LARGEST PARTICLE LEVITATED IN A PLASMA SHEATH

1. Statement

A negatively charged sphere in the sheath above a horizontal wafer electrode is pushed up by the sheath field and pulled down by its weight. If its surface potential φ does not depend on its size, the electric force grows as the radius a and the weight as a³. The radii of trapped spheres then have the least upper bound

a_max = √[3ε₀|φ|E_max/(ρg)].   (1)

Here ρ is the mass density of the sphere, g the acceleration of gravity and ε₀ the vacuum permittivity, in SI units. E_max is the greatest downward field strength, and so the greatest upward force per unit of negative charge, within the interval of heights over which φ keeps its value.

Every sphere with a < a_max has a stable height z₀, at which the downward field strength is

E(z₀) = E_max (a/a_max)².   (2)

No sphere with a ≥ a_max is trapped in the interval. At a = a_max the forces balance where the field is greatest, but a sphere that moves down from there is not turned back within the interval.

Conventions. The height z is measured upward from the wafer. V(z) is the potential of the sheath without the particle, and E(z) = dV/dz is the downward component of its field. The surface potential φ is the mean of the total potential over the surface of the sphere, minus V at the height of its centre. The net charge of the sphere is Q. A sphere is called trapped if it has an equilibrium height inside the interval and stays inside the interval when started from that height with any sufficiently small vertical velocity.

Premises.

P1. The particle is a rigid homogeneous sphere of mass m = (4/3)πa³ρ. It moves vertically in a sheath that is steady and horizontally uniform.

P2. On an interval z₁ ≤ z ≤ z₂ the surface potential has one negative value φ, independent of radius and of height.

P3. On this interval E(z) is continuous. It takes its greatest value E_max > 0 at a height z_m, which may be the lower end z₁, and falls strictly from there to E(z₂) = 0.

P4. The radius is small compared with the screening length, the height above the wafer and the length over which E changes. Accordingly the particle's own field is taken as unscreened, the charges that produce V as undisturbed, and E as uniform across the particle.

P5. The forces are the weight and the force of the sheath field. Ion drag, gas drag, thermophoresis and the image force of the wafer are left out.

2. First derivation: field equation and Maxwell stress

This route solves for the field around the sphere, obtains the force from the stress in that field, and examines the sign of the net force.

The field. Place the centre of the sphere at height z and use spherical coordinates r, θ about it, with θ measured from the upward vertical. Let the sphere have any permittivity and any distribution of charge that is symmetric about this vertical. By P4 the potential ψ outside obeys Laplace's equation and approaches the potential of a uniform field at large r. The general solution with these properties is

ψ = V(z) + E r cos θ + Σ Bₗ Pₗ(cos θ)/rˡ⁺¹,   (3)

where the sum runs over l = 0, 1, 2, …, the Pₗ are the Legendre polynomials, and E stands for E(z). The coefficients Bₗ depend on the permittivity and on the distribution of charge.

The charge. Every Pₗ with l ≥ 1, including P₁ = cos θ, has zero mean over a sphere. Averaging (3) over r = a therefore gives V(z) + B₀/a, so that φ = B₀/a. For the same reason these terms send no net flux through a concentric sphere, and Gauss's law gives Q = 4πε₀B₀. Eliminating B₀,

Q = 4πε₀aφ.   (4)

The force. Write ℰ = −∇ψ for the total field. By Maxwell's stress theorem the electric force on the particle is the integral of ε₀[(ℰ·n)ℰ − ½ℰ²n] over a closed surface that surrounds it in vacuum, n being the outward normal. Choose a concentric sphere of radius R > a. No charge lies between two such spheres, so the integral does not depend on R. With ℰ_z = ℰ_r cos θ − ℰ_θ sin θ, the upward force per unit area is

t = ε₀[½(ℰ_r² − ℰ_θ²) cos θ − ℰ_r ℰ_θ sin θ].   (5)

First keep the uniform field and the terms l = 0 and l = 1 of (3). On r = R they give

ℰ_r = A + C cos θ,   ℰ_θ = S sin θ,

A = B₀/R²,   C = −E + 2B₁/R³,   S = E + B₁/R³.

With μ = cos θ, equation (5) becomes

t/ε₀ = ½(A + Cμ)²μ − ½S²(1 − μ²)μ − S(A + Cμ)(1 − μ²).

The element of area is 2πR² dμ, with μ running from −1 to 1. Odd powers of μ integrate to zero. The even part is ACμ² − AS(1 − μ²), and its integral is

(2/3)AC − (4/3)AS = (2/3)A(C − 2S).

Since C − 2S = −3E, the dipole coefficient B₁ drops out, and the upward electric force is

F_el = 2πR²ε₀(−2AE) = −4πε₀B₀E = −QE.   (6)

Now restore the terms with l ≥ 2. Their fields fall as R⁻⁴ or faster, and each multiplies a bounded field in (5), while the area grows as R². Their contribution to the force thus tends to zero as R grows. It is also independent of R, because both the whole integral and (6) are. It is therefore zero, and (6) holds for the full series.

The balance. For negative φ, equations (4) and (6) give the upward force 4πε₀a|φ|E(z). Subtracting the weight leaves the net upward force

F(z) = 4πε₀a|φ|E(z) − (4/3)πa³ρg
     = (4/3)πaρg [3ε₀|φ|E(z)/(ρg) − a²].   (7)

The first term in the last bracket is greatest at z_m, where it equals the square of the radius (1).

If a ≥ a_max, then F ≤ 0 throughout the interval. A sphere started downward is never slowed and leaves through z₁, so it is not trapped.

If a < a_max, then F(z_m) > 0, while F(z₂) = −mg < 0. By P3 the force is continuous and strictly decreasing between these heights, so it has a single zero z₀ there. The force points upward below z₀ and downward above it, and it turns back a sufficiently slow sphere on either side. The sphere is trapped, which proves (1). Setting the bracket in (7) to zero gives (2).

3. Second derivation: Coulomb's law and the energy barrier

This route finds the charge by summing Coulomb potentials and then asks whether the sphere must gain potential energy in order to descend. The charge is taken to be spread uniformly over the surface, and the sphere to be unpolarised.

The charge. Choose a point on the surface. The ring of surface at angular distances between γ and γ + dγ from that point carries the charge ½Q sin γ dγ and lies at the distance 2a sin(γ/2). With sin γ = 2 sin(γ/2) cos(γ/2), the potential that all the rings produce at the point is

[Q/(4πε₀)] ∫ sin γ dγ/[4a sin(γ/2)] = [Q/(8πε₀a)] ∫ cos(γ/2) dγ = Q/(4πε₀a),

both integrals running from 0 to π. By P4 the sheath potential is linear across the particle, so its excess over V(z) on the upper half cancels its deficit on the lower half, and its surface mean is V(z). The potential just found is therefore φ, and

|Q| = 4πε₀a|φ|.   (8)

By P2 this charge is the same at every height in the interval.

The energy. The gravitational energy is mgz. The energy of the charge in the sheath is Q times the surface mean of V, which is −|Q|V(z). The energy of the charge in its own field is ½Qφ, which does not depend on height and can be dropped. The potential energy is thus

U(z) = mgz − |Q|V(z).   (9)

The charge and the sheath are fixed and P5 admits no drag, so the sum of U and the kinetic energy is conserved.

Define the weight per unit charge, which has the dimension of a field:

E_a = mg/|Q| = ρga²/(3ε₀|φ|).   (10)

For two heights z′ < z″ in the interval, the energy needed to lower the sphere from z″ to z′ is

U(z′) − U(z″) = |Q|(z″ − z′)(Ē − E_a),   (11)

where Ē = [V(z″) − V(z′)]/(z″ − z′) is the mean of E between the two heights. A descent costs energy when Ē exceeds E_a and costs none otherwise.

Spheres with E_a ≥ E_max. A mean cannot exceed the greatest value, so Ē ≤ E_max for every pair of heights. By (11) no descent within the interval costs energy. The kinetic energy of a sphere started downward never falls below its initial value, and the sphere leaves through z₁.

Spheres with E_a < E_max. Take z′ = z_m and z″ slightly above it. By continuity Ē is then as close to E_max as desired, so it exceeds E_a, and U(z″) < U(z_m). Next take z″ = z₂ and z′ slightly below it. Now Ē is as close to zero as desired, so it is less than E_a, and U(z′) < U(z₂).

The continuous function U has a least value on the closed interval from z_m to z₂. The two inequalities show that this value is reached at an interior height z₀ and lies strictly below both end values. A sphere started at z₀ with a kinetic energy less than both U(z_m) − U(z₀) and U(z₂) − U(z₀) can reach neither end. It is trapped.

The threshold. The two cases show that the condition E_a < E_max is necessary and sufficient for trapping. By (10) it reads

a² < 3ε₀|φ|E_max/(ρg),

which proves (1). At the minimum dU/dz = 0, so E(z₀) = E_a. Equations (1) and (10) give E_a = E_max(a/a_max)², which proves (2). The energy needed to carry the sphere from z₀ down to z_m follows from (11):

ΔU = |Q| ∫ [E(z) − E_a] dz,   (12)

with the integral taken from z_m to z₀.

4. What each route assumes

The stress route. It uses P4 to replace the surroundings of the particle by empty space with a uniform applied field. It requires symmetry of the charge about the vertical, but neither a uniform charge nor a particular permittivity, because (4) and (6) contain no coefficient other than B₀. It therefore covers a conducting sphere and an unevenly charged dielectric sphere alike. The uniformity of the applied field is what removes the force on the dipole in (6).

This route works at one height at a time, so it survives a weakening of P2. Let φ(z) be negative and independent of radius but vary with height, and let the charge take its local value at each height. Equation (7) then holds with φ(z) in place of φ. If the product |φ(z)|E(z) has the shape that P3 requires of E, the same argument gives

a_max² = [3ε₀/(ρg)] max[|φ(z)|E(z)],   (13)

where the maximum of the product is taken over the interval.

The energy route. It assumes a uniform surface charge and leaves out the energy of polarisation. It also needs the same charge at every height. If Q varied, the derivative of QV would contain a term V dQ/dz, which changes with the choice of the zero of potential and so cannot be a force. Equation (9) would then have to be replaced by mgz + ∫Q dV.

This route asks less of the field profile. Its proof of (1) uses the continuity of E and the value E(z₂) = 0, but not the strict fall between z_m and z₂, which serves to make z₀ unique. It also shows that a sphere started at z₀ stays in the interval for any kinetic energy less than both ΔU of (12) and U(z₂) − U(z₀).

The premise that both share. Each route takes the independence of φ from the radius as given. It follows from a current balance in the orbital-motion-limited model, in which particles arrive without collisions and are collected whenever their energy and angular momentum allow them to reach a sphere of uniform potential φ < 0.

Let singly charged positive ions have density n_i, mass M and speed u, and let e be the elementary charge. An ion reaches the surface with the speed u√[1 + 2e|φ|/(Mu²)]. Conservation of angular momentum for the grazing orbit then gives the cross-section πa²[1 + 2e|φ|/(Mu²)].

For an electron of kinetic energy W the same argument gives πa²(1 − e|φ|/W) when W > e|φ|, and zero otherwise. Let the electrons be Maxwellian, with density n_e, temperature T_e and mean speed v_e, and let k be Boltzmann's constant. Their flux is distributed as w exp(−w) dw in w = W/(kT_e), and averaging the cross-section with this weight gives πa² exp[−e|φ|/(kT_e)]. Equal rates of collection require

πa² n_i u [1 + 2e|φ|/(Mu²)] = πa² n_e v_e exp[−e|φ|/(kT_e)].   (14)

The factor πa² cancels, so φ does not depend on the radius. The left side rises with |φ| and the right side falls toward zero. There is thus a single negative φ where n_e v_e > n_i u, and none where the electrons are so depleted that this inequality fails. The root depends on the local densities and ion speed, so its constancy with height is a separate part of P2. For this reason E_max in (1) is taken over the interval in which φ holds, which need not extend to the wafer.

5. A model silica particle above a wafer

Take a model silica sphere with an assumed density of 2000 kg/m³, and g = 9.8 m/s². The model sheath has an assumed thickness z₂ = 5 mm, an assumed potential drop V_w = 50 V and the assumed profile

V(z) = −V_w(1 − z/z₂)²,   E(z) = 2V_w(z₂ − z)/z₂².

The surface potential is assumed to be −5 V from an assumed lower limit z₁ = 2 mm up to z₂. All the following values belong to this model.

The field grows toward the wafer, so z_m = z₁ and E_max = 12 kV/m. Equation (1) gives

a_max = 9.02 µm.

A sphere of this radius carries 3.13 × 10⁴ elementary charges, and its weight and the greatest electric force on it are both 6.02 × 10⁻¹¹ N. The field at the wafer, 20 kV/m, would give the larger radius 11.6 µm, but it lies outside the interval on which P2 was assumed.

Put L = z₂ − z₁ and x = a/a_max. Since E(z) = E_max(z₂ − z)/L, equation (2) fixes the height, and the integral (12) is the area of a triangle of height E_max(1 − x²) and base L(1 − x²):

z₀ = z₂ − Lx²,   ΔU = ½|Q|E_max L(1 − x²)².   (15)

The curvature of U is |Q|E_max/L, and the balance of forces reads mg = |Q|E_max x². Small vertical oscillations therefore have the frequency

f = (1/2π)√[g/(Lx²)].   (16)

Equations (15) and (16) give, for three radii:

a = 2 µm:   z₀ = 4.85 mm,   ΔU = 113 keV,   f = 41.0 Hz

a = 5 µm:   z₀ = 4.08 mm,   ΔU = 150 keV,   f = 16.4 Hz

a = 8 µm:   z₀ = 2.64 mm,   ΔU = 22.7 keV,   f = 10.3 Hz

Larger spheres rest lower and oscillate more slowly. In this model z_m = z₁, so ΔU is the barrier against leaving the interval downward. Because |Q| is proportional to x, this barrier varies as x(1 − x²)², whose derivative is (1 − x²)(1 − 5x²). The barrier is therefore highest at a = a_max/√5 = 4.03 µm. As the radius grows from there to a_max, the resting height sinks to z₁ and the barrier falls to zero.

The minimum of the potential energy moves toward the wafer as the radius grows, and at a_max = 9.02 µm it reaches z₁, so that nothing holds the sphere from below. The curves show U(z) − U(z₁) from (9) between z₁ and z₂ for the three radii above and for a_max, all in the same model sheath and with φ = −5 V. Each minimum lies ΔU below zero: 150 keV for a = 5 µm, but only 22.7 keV for a = 8 µm.

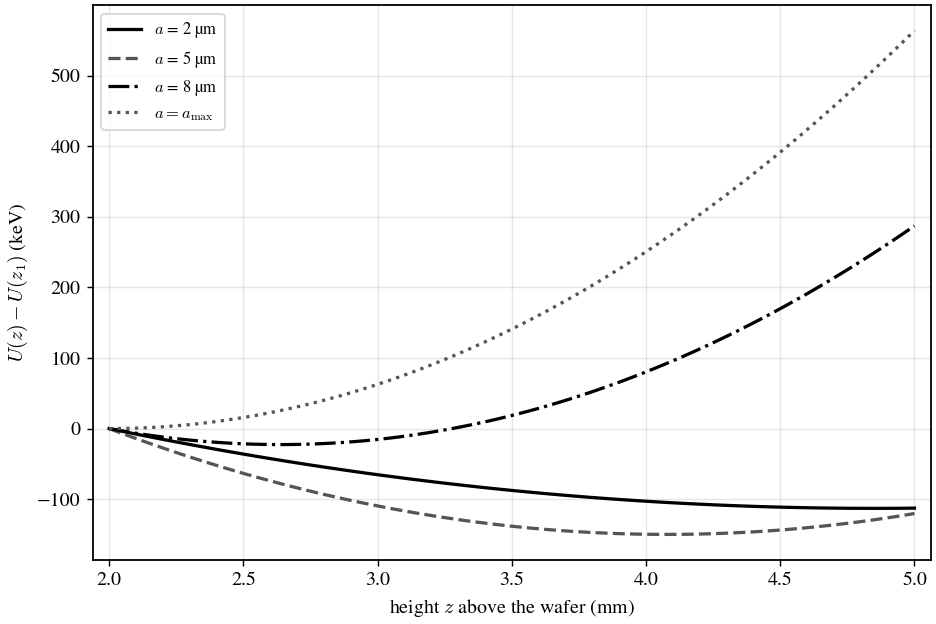

